# Oxide skin thickness for a temperature-compensated silicon beam: limits and scaling

In the model of Section 1, a beam whose core softens on heating and whose skins stiffen has one skin thickness at which its flexural frequency is stationary at the reference temperature. At each **Predict** below, settle on an answer before reading on.

## 1. The model

A tuning fork has two identical tines, each clamped at a rigid base and free at the tip. The tines are treated as uncoupled, so the fork has the frequency of one tine. A tine has length $L$ and a polysilicon core of width $b$ and thickness $h$, with $h$ measured along the direction of motion. The two faces normal to the motion each carry a deposited oxide skin of thickness $t$, so the total thickness is $H=h+2t$. Subscripts $s$ and $o$ denote silicon and oxide.

The premises are these:

- The tine is a slender Euler–Bernoulli beam: deflections are small, the stress is uniaxial, and shear deformation and rotary inertia are omitted.
- The layers are uniform, linearly elastic and perfectly bonded.
- Dimensions and densities $\rho_i$ do not depend on temperature, and the undeflected tine carries no stress. Sections 8 and 9 relax these two conditions in turn.
- At an offset $\theta$ from the reference temperature, the Young's moduli are

$$E_i(\theta)=E_i\,(1+a_i\theta+c_i\theta^2),\qquad a_s<0<a_o .$$

Here $a_i$ is the temperature coefficient of the modulus, also written TCE. The temperature coefficient of the frequency $f$ is $\mathrm{TCf}=\mathrm d\ln f/\mathrm d\theta$ at $\theta=0$, and first-order compensation means $\mathrm{TCf}=0$. One ppm is $10^{-6}$.

The example has $L$ = 200 µm, $h$ = 4 µm and $b$ = 10 µm. Its material values are assumed, so every numerical result belongs to this model.

| Assumed parameter | Core | Skin |
|---|---|---|
| $E_i$ (GPa) | 160 | 70 |
| $\rho_i$ (kg/m³) | 2300 | 2200 |
| $a_i$ (ppm/K) | -60 | 180 |
| $c_i$ (ppm/K²) | −0.050 | −0.10 |

## 2. What dimensions alone decide

> **Predict.** Every length of a compensated fork is doubled. Is it still compensated?

A first derivative at $\theta=0$ does not involve the $c_i$. The TCf therefore depends on ten quantities: four lengths, two moduli, two densities and two coefficients $a_i$. With the TCf itself there are eleven quantities and four dimensions (length, mass, time, temperature). Buckingham's theorem leaves seven dimensionless groups. Take $\mathrm{TCf}/\lvert a_s\rvert$ and

$$x=\frac Hh,\quad \beta=\frac bh,\quad \lambda=\frac Lh,\quad e=\frac{E_o}{E_s},\quad m=\frac{\rho_o}{\rho_s},\quad k=\frac{\lvert a_s\rvert}{a_o}.$$

Then $\mathrm{TCf}=\lvert a_s\rvert\,\Psi(x,\beta,\lambda,e,m,k)$ for some function $\Psi$. Doubling every length changes none of its arguments, so the fork stays compensated.

We also write $\tau=t/h=(x-1)/2$ for the relative skin thickness. The example has $e$ = 0.438, $m$ = 0.957, $k$ = 0.333, $\beta$ = 2.50 and $\lambda$ = 50.

## 3. What the mechanics adds

> **Predict.** The compensating value of $x$ could depend on five other groups. How many independent combinations survive?

Let $z$ be the distance from the midplane, which by symmetry is the neutral plane. The bending strain is proportional to $z$, so the flexural rigidity $D$ weights each layer's modulus by $z^2$. With $\mu$ the mass per length,

$$D=b\int_{-H/2}^{H/2}E\,z^2\,\mathrm dz=\frac{E_sbh^3}{12}\left[1+e(x^3-1)\right],$$

$$\mu=\rho_sbh\left[1+m(x-1)\right].$$

A mode shape $\phi(\xi)$, with $\xi$ the axial position divided by $L$, obeys $D\phi''''=\mu\omega^2L^4\phi$, where $\omega=2\pi f$. Hence

$$f=\frac{\kappa^2}{2\pi L^2}\sqrt{\frac D\mu}. \tag{1}$$

For clamped and free ends, $\kappa$ solves $1+\cos\kappa\cosh\kappa=0$, and the lowest root is 1.875.

Temperature enters (1) through $D$, which is linear in the two moduli. Define the oxide's share of the rigidity at the reference temperature,

$$w=\frac{e(x^3-1)}{1+e(x^3-1)} .$$

Inserting $E_i(\theta)$ gives

$$\left[\frac{f(\theta)}{f(0)}\right]^2=1+A\theta+C\theta^2, \tag{2}$$

with $A=(1-w)a_s+wa_o$ and $C=(1-w)c_s+wc_o$. Differentiating at $\theta=0$,

$$\mathrm{TCf}=\frac A2=\frac12\left[a_s+(a_o+\lvert a_s\rvert)\,w\right]. \tag{3}$$

A star marks compensation. Equation (3) vanishes at $w_*=k/(1+k)$, that is, at $e(x_*^3-1)=k$. The result is

$$\boxed{\left(\frac Hh\right)^3=1+r,\qquad r=\frac ke=\frac{E_s\lvert a_s\rvert}{E_o\,a_o}} \tag{4}$$

and each skin has the thickness

$$t_*=\frac h2\left[(1+r)^{1/3}-1\right]. \tag{5}$$

One combination survives. It compares the slopes $\mathrm dE_i/\mathrm d\theta$ of the two moduli. The densities, the width, the length and $\kappa$ all drop out of the logarithmic derivative, so the same skin compensates every flexural mode of the model in this direction of motion.

The example has $r$ = 0.762, $H/h$ = 1.208 and $t_*$ = 0.416 µm. This skin cancels a bare-core TCf of −30 ppm/K, and it carries 25 % of the rigidity.

## 4. Thin and thick skins

Now fix the materials and let the skin thickness vary.

> **Predict.** Thin skins add a fraction $2\tau$ to the cross-section. What fraction do they add to its second moment?

They add $6\tau$. A thin skin lies at $z^2=h^2/4$, three times the core's mean value $h^2/12$. In full, $x^3-1=6\tau+12\tau^2+8\tau^3$. Expanding $w$ for $\tau\ll1$ and $6e\tau\ll1$, and inserting it in (3),

$$\mathrm{TCf}=\frac{a_s}2+3e\,(a_o+\lvert a_s\rvert)\,\tau\left[1+(2-6e)\tau+\dots\right].$$

The correction has two parts. The term $2\tau$ arises because each added layer lies farther from the midplane than the last. The term $-6e\tau$ arises because the oxide also enlarges the total rigidity in the denominator of $w$. They cancel at $e=1/3$.

> **Predict.** For thick skins the TCf tends to $a_o/2$. With what power of $H/h$ does the core's influence fade?

The core's share is $1-w=1/(ex^3+1-e)$. For $ex^3\gg\lvert1-e\rvert$ a geometric series gives

$$\mathrm{TCf}=\frac{a_o}2-\frac{a_o+\lvert a_s\rvert}{2ex^3}\left[1-\frac{1-e}{ex^3}+\dots\right].$$

The influence fades as the inverse cube. Between the limits, $\mathrm dw/\mathrm dx=3ex^2/[1+e(x^3-1)]^2$ is positive. The TCf thus rises monotonically from $a_s/2$ to $a_o/2$ and crosses zero once.

The crossover from a core-dominated to a skin-dominated rigidity is at $w=1/2$, or $x^3=1+1/e$. Comparison with (4) shows that compensation comes before this crossover when $k<1$ and after it when $k>1$. In the example the crossover lies at $t$ = 0.973 µm, beyond $t_*$.

> **Predict.** The model oxide has a lower modulus than the core. Does a thin skin lower the frequency?

Let $f_b$ be the frequency of the bare core. From (1),

$$\left(\frac f{f_b}\right)^2=\frac{1+e(x^3-1)}{1+m(x-1)} .$$

The thin and thick limits are

$$\frac f{f_b}=1+(3e-m)\tau+\dots,\qquad \frac f{f_b}=x\sqrt{\frac em}\left[1-\frac{1-m}{2mx}+\dots\right].$$

A thin skin raises the frequency when $3e>m$, which the example satisfies. The mass has its own crossover, at $x=1+1/m$, where skins and core weigh the same. At compensation the numerator above equals $1+k$, and the fundamental has moved from 135 kHz to 142 kHz.

## 5. Small and large material ratio

A small $r$ describes a skin whose modulus changes much faster than that of the core. A large $r$ describes the reverse.

> **Predict.** If $r$ doubles, does the required skin double?

For $r<1$, the binomial series of (5) gives

$$\tau_*=\frac r6\left(1-\frac r3+\frac{5r^2}{27}-\dots\right). \tag{6}$$

For $r>1$, take out the factor $r^{1/3}$ and expand in $1/r$:

$$\tau_*=\frac{r^{1/3}}2-\frac12+\frac1{6r^{2/3}}-\dots \tag{7}$$

Doubling $r$ doubles the skin in the first limit and multiplies it by $2^{1/3}$ in the second. The leading terms $r/6$ and $r^{1/3}/2$ meet at $r=3^{3/2}$, or 5.20.

The local exponent $n=\mathrm d\ln\tau_*/\mathrm d\ln r$ follows the change continuously. From $r=x_*^3-1$ we have $\mathrm dr=3x_*^2\,\mathrm dx_*$, so

$$n=\frac{r}{3x_*^2(x_*-1)}=\frac{x_*^2+x_*+1}{3x_*^2}. \tag{8}$$

It falls monotonically from 1 to 1/3. It passes the midpoint 2/3 where $x_*^2=x_*+1$, which gives $x_*=(1+\sqrt5)/2$ and $r=1+\sqrt5$, or 3.24. We take this as the crossover in $r$.

| $r$ | $\tau_*$ from (5) | Two terms of (6) | Three terms of (7) | $n$ |
|---|---|---|---|---|
| 0.1 | 0.0161 | 0.0161 | – | 0.969 |
| 0.762 (example) | 0.104 | 0.0947 | – | 0.838 |
| 10 | 0.612 | – | 0.613 | 0.551 |
| 100 | 1.83 | – | 1.83 | 0.420 |

The example lies below the crossover. One term of (6) gives a skin of 0.508 µm and two terms give 0.379 µm, on either side of the full value.

The compensating skin bends from slope 1 towards slope 1/3 when $\tau_*$ from (5) is plotted against $r$ on logarithmic axes, in one curve that holds for all materials and dimensions of the model. The leading terms $r/6$ and $r^{1/3}/2$ both lie above it, and it approaches the second only slowly because of the constant $-1/2$ in (7). The vertical lines mark the example at $r$ = 0.762 and the crossover at $r$ = 3.24, near which neither leading term is accurate.

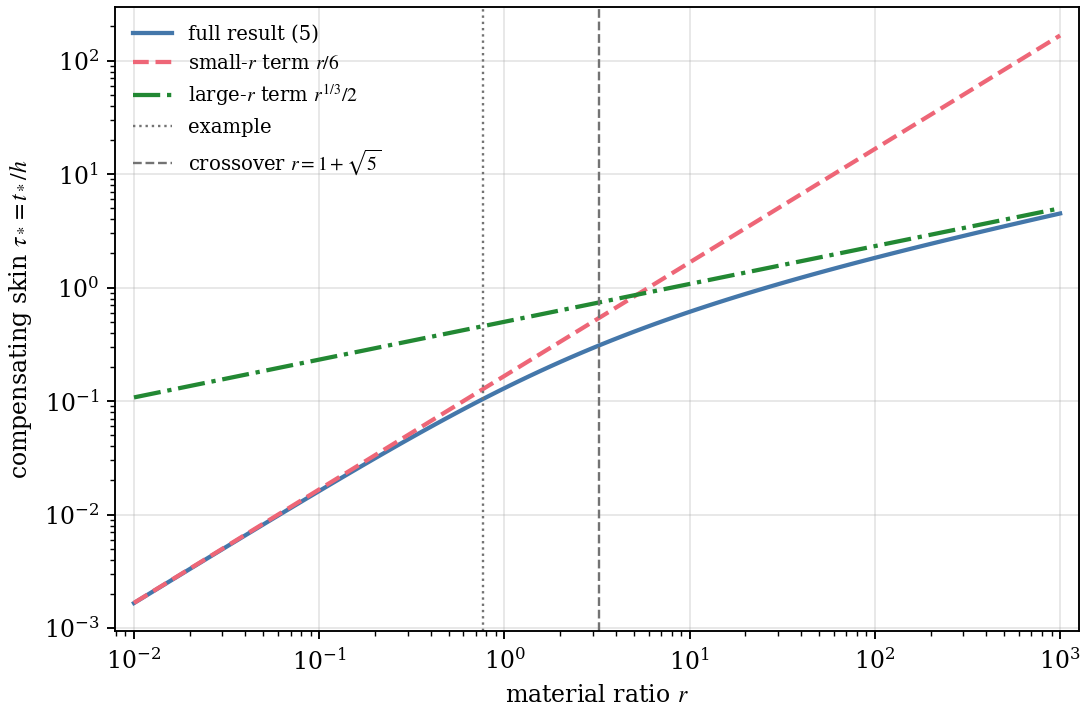

Equation (8) also fixes the sensitivity to each material parameter. Since $r$ is a product of powers, small changes combine as

$$\frac{\delta t_*}{t_*}=\frac{\delta h}h+n\left(\frac{\delta E_s}{E_s}+\frac{\delta\lvert a_s\rvert}{\lvert a_s\rvert}-\frac{\delta E_o}{E_o}-\frac{\delta a_o}{a_o}\right).$$

For fixed materials $x_*$ is fixed, and (1) gives $f\propto h/L^2$. Among compensated forks of one frequency, therefore, $t_*\propto h\propto L^2$: halving the length quarters the skin.

## 6. Wide and narrow tines

In this section let the deposit cover all four long faces with the same thickness $t$.

> **Predict.** Does oxide on the two added faces raise or lower the required thickness? Does the width still drop out?

The outer rectangle now measures $b+2t$ by $H$. Its second moment, divided by that of the core, is $x^3[1+(x-1)/\beta]$. This ratio replaces $x^3$ in $D$ and in $w$, so compensation requires

$$x^3\left(1+\frac{x-1}\beta\right)=1+r. \tag{9}$$

The left side increases with $x$ and exceeds $x^3$ for $x>1$. The required skin is therefore thinner than $t_*$, and it depends on the width.

**Wide tine.** Put $x=x_*+\delta x$ and keep first order in $1/\beta$. Then $3x_*^2\,\delta x+x_*^3(x_*-1)/\beta=0$, so

$$t=t_*\left(1-\frac{x_*}{3\beta}+\dots\right).$$

**Narrow tine.** Put $u=x-1$, which tends to zero with $\beta$. Equation (9) becomes $u/\beta=r-3(1+r)u+\dots$, and one iteration gives

$$t=\frac{rb}2\left[1-3(1+r)\beta+\dots\right].$$

The width has replaced the thickness as the scale of the skin. The prefactor is 1/2 in place of the 1/6 in (6) because the added faces span the same range of $z$ as the core and lack the threefold leverage.

**Crossover.** For small $r$, linearising (9) gives $3u+u/\beta=r$. The two pairs of faces contribute equally at $\beta=1/3$.

The example lies on the wide side. The root of (9) gives $t$ = 0.360 µm, and the wide-tine formula gives 0.349 µm. The remaining sections return to skins on two faces.

## 7. Thickness errors and temperature range

> **Predict.** The skin comes out as $t=t_*(1+\varepsilon)$. Apart from a numerical factor, what is the leftover TCf?

Dimensional analysis suggests $\lvert a_s\rvert\varepsilon$. To find the factor, write $\mathrm{TCf}=S\varepsilon$ to first order, where $S=(x-1)\,\mathrm d(\mathrm{TCf})/\mathrm dx$ at $x_*$. Use (3), the derivative of $w$ from Section 4, and $er=k$:

$$S=\frac{a_o(1+k)}2\cdot\frac{3ex_*^2(x_*-1)}{(1+k)^2}=\frac{\lvert a_s\rvert}{2n(1+k)} .$$

At fixed $k$ and $a_s$, the sensitivity triples between small and large $r$, because $n$ falls from 1 to 1/3. A small relative error in $h$ acts with the opposite sign, since the TCf depends on $t/h$.

In the example $S$ = 26.9 ppm/K. Keeping the TCf within ±0.50 ppm/K requires, to first order, a skin within ±1.9 % of $t_*$.

> **Predict.** With $\varepsilon=0$, how does the frequency shift grow with $\theta$? What does a small error do to that curve?

With $A=0$, the square root of (2) gives, for $\lvert C_*\rvert\theta^2\ll1$,

$$\frac{f(\theta)}{f(0)}-1=\frac{C_*\theta^2}2-\frac{C_*^2\theta^4}8+\dots,\qquad C_*=\frac{c_s+kc_o}{1+k}.$$

The leading shift is quadratic, and its coefficient is independent of $e$ and of the dimensions. In the example $C_*$ = −0.0625 ppm/K², and the shift at $\theta$ = ±50 K is −78.1 ppm.

For $C\neq0$, the right side of (2) is stationary at the turnover offset

$$\theta_0=-\frac A{2C}=-\frac{S\varepsilon}{C_*}+O(\varepsilon^2).$$

An error therefore moves the vertex of the parabola. A skin too thick by 1 % moves it by 4.3 K.

The linear and quadratic terms of (2) have equal magnitude at $\lvert\theta\rvert=\lvert A/C\rvert=2\lvert\theta_0\rvert$. The thickness error dominates the shift at smaller offsets, and the curvature dominates at larger ones. For a range $\pm\Theta$, the two terms match at the ends when $\lvert\varepsilon\rvert=\lvert C_*\rvert\Theta/(2S)$, to first order in $\varepsilon$. For $\Theta$ = 50 K this is 5.8 %.

## 8. Restoring thermal expansion

Give both layers one expansion coefficient $\alpha\ge0$, so that the free tine expands without stress.

> **Predict.** The tine lengthens on heating. At fixed moduli, does its frequency fall?

Every length is multiplied by $\ell=1+\alpha\theta$ while the mass is conserved. Thus $D\propto\ell^4$, $\mu\propto\ell^{-1}$ and $L^2\propto\ell^2$, and (1) gives $f\propto\ell^{1/2}$. The frequency rises, and

$$\mathrm{TCf}=\frac{A+\alpha}2 .$$

The weights in $A$ sum to one, so adding $\alpha$ is equivalent to replacing each $a_i$ by $a_i+\alpha$. Equations (4) and (5) then hold with $r$ replaced by

$$r_\alpha=\frac{E_s(\lvert a_s\rvert-\alpha)}{E_o(a_o+\alpha)} .$$

For $\alpha$ small compared with both $\lvert a_s\rvert$ and $a_o$, the exponent (8) gives

$$\frac{\delta t_*}{t_*}=-n\alpha\left(\frac1{\lvert a_s\rvert}+\frac1{a_o}\right).$$

As $\alpha$ approaches $\lvert a_s\rvert$, the ratio $r_\alpha$ tends to zero and the skin vanishes as $hr_\alpha/6$. For $\alpha>\lvert a_s\rvert$ both shifted coefficients are positive, and no skin compensates.

An assumed $\alpha$ = 3.0 ppm/K gives a skin of 0.393 µm. This is a change of −5.55 %, against −5.59 % from the first-order formula.

## 9. Restoring axial force

Now clamp both ends of each tine to a frame. Let $\Delta\alpha>0$ be the expansion coefficient of the tine minus that of the frame, taken as independent of $t$. Keep the dimensions fixed, and let the mismatch act through the axial force $N$ alone. With tension positive and no force at $\theta=0$, to first order in $\theta$,

$$N=-K\,\Delta\alpha\,\theta,\qquad K=E_sbh\,[1+e(x-1)],$$

where $K$ is the axial stiffness.

> **Predict.** Is $\Delta\alpha\ll\lvert a_s\rvert$ enough to preserve (4), or does a group that dropped out come back?

The Rayleigh quotient, with integrals over $0\le\xi\le1$, is

$$\omega^2=\frac{D\int\phi''^2\,\mathrm d\xi+NL^2\int\phi'^2\,\mathrm d\xi}{\mu L^4\int\phi^2\,\mathrm d\xi}.$$

It is stationary at a mode, so the force-free shape gives the result to first order in $N$. The force multiplies $\omega^2$ by $1+\gamma NL^2/D$, where $\gamma=\int\phi'^2\,\mathrm d\xi\big/\int\phi''^2\,\mathrm d\xi$. For two clamped ends,

$$\phi=\cosh\kappa\xi-\cos\kappa\xi-\frac{\cosh\kappa-\cos\kappa}{\sinh\kappa-\sin\kappa}\,(\sinh\kappa\xi-\sin\kappa\xi),$$

with $\cos\kappa\cosh\kappa=1$. The fundamental has $\kappa$ = 4.730 and $\gamma$ = 0.0246. The temperature coefficient becomes

$$\mathrm{TCf}=\frac A2-\frac{\gamma KL^2\Delta\alpha}{2D}.$$

Set this to zero, multiply by $2[1+e(x^3-1)]$ and divide by $ea_o$:

$$x^3-1=r\left\{1+p\,[1+e(x-1)]\right\},\qquad p=\frac{12\gamma\lambda^2\Delta\alpha}{\lvert a_s\rvert}. \tag{10}$$

The slenderness has returned: the mismatch is multiplied by $\lambda^2$. The left side minus the right side is convex for $x\ge1$, negative at $x=1$ and unbounded above, so there is one root with $x>1$.

**Small $p$.** Evaluating the square bracket at $x_*$ turns the force into a small relative change of $r$. By (8),

$$\frac{\delta t_*}{t_*}=np\,[1+e(x_*-1)].$$

**Large $p$.** Let $p\to\infty$ at fixed $e$ and $k$, so that $kp\gg1$. Equation (10) reads $x^3-kpx=rp(1-e)+1+r$. The two terms on the left balance at $x=\sqrt{kp}$. A constant shift $\delta x$ adds $2kp\,\delta x$ to the left side at order $p$, and matching this to $rp(1-e)$ gives

$$x=\sqrt{kp}+\frac{1-e}{2e}+\dots$$

At leading order $H=L\sqrt{12\gamma\,\Delta\alpha/a_o}$. The total thickness is then set by the length and is independent of the core.

**Crossover.** At $p=1$ the force and the modulus contribute equally to the TCf of a bare core. This happens at the slenderness $\lambda=\sqrt{\lvert a_s\rvert/(12\gamma\,\Delta\alpha)}$.

An assumed $\Delta\alpha$ = 0.10 ppm/K puts the crossover at $\lambda$ = 45.1. The example, clamped at both ends, lies beyond it with $p$ = 1.23. The root of (10) gives a skin of 0.842 µm, against 0.416 µm for the tine with a free tip, which carries no net axial force.

## 10. The regimes together

Each row varies one effect, with the others as in Section 1.

| Parameter | Small regime | Large regime | Crossover |
|---|---|---|---|
| Skin thickness $\tau$ | TCf rises from $a_s/2$ linearly in $\tau$ | TCf approaches $a_o/2$ as $x^{-3}$ | $x^3=1+1/e$ |
| Material ratio $r$ | $t_*\simeq hr/6$ | $t_*\simeq hr^{1/3}/2$ | $r=1+\sqrt5$ |
| Width $\beta$, four faces coated | $t\simeq rb/2$ | $t\simeq t_*$ | $\beta=1/3$ for small $r$ |
| Offset $\theta$, imperfect skin | shift linear in $\theta$ | shift in $f^2$ quadratic in $\theta$ | $\lvert\theta\rvert=\lvert A/C\rvert$ |
| Expansion $\alpha$ | skin thins linearly in $\alpha$ | no compensation | skin vanishes at $\alpha=\lvert a_s\rvert$ |
| Axial force $p$, both ends clamped | skin thickens linearly in $p$ | $H\simeq h\sqrt{kp}$ as $p\to\infty$ at fixed $e$ and $k$ | force and modulus contribute equally to the bare-core TCf at $p=1$ |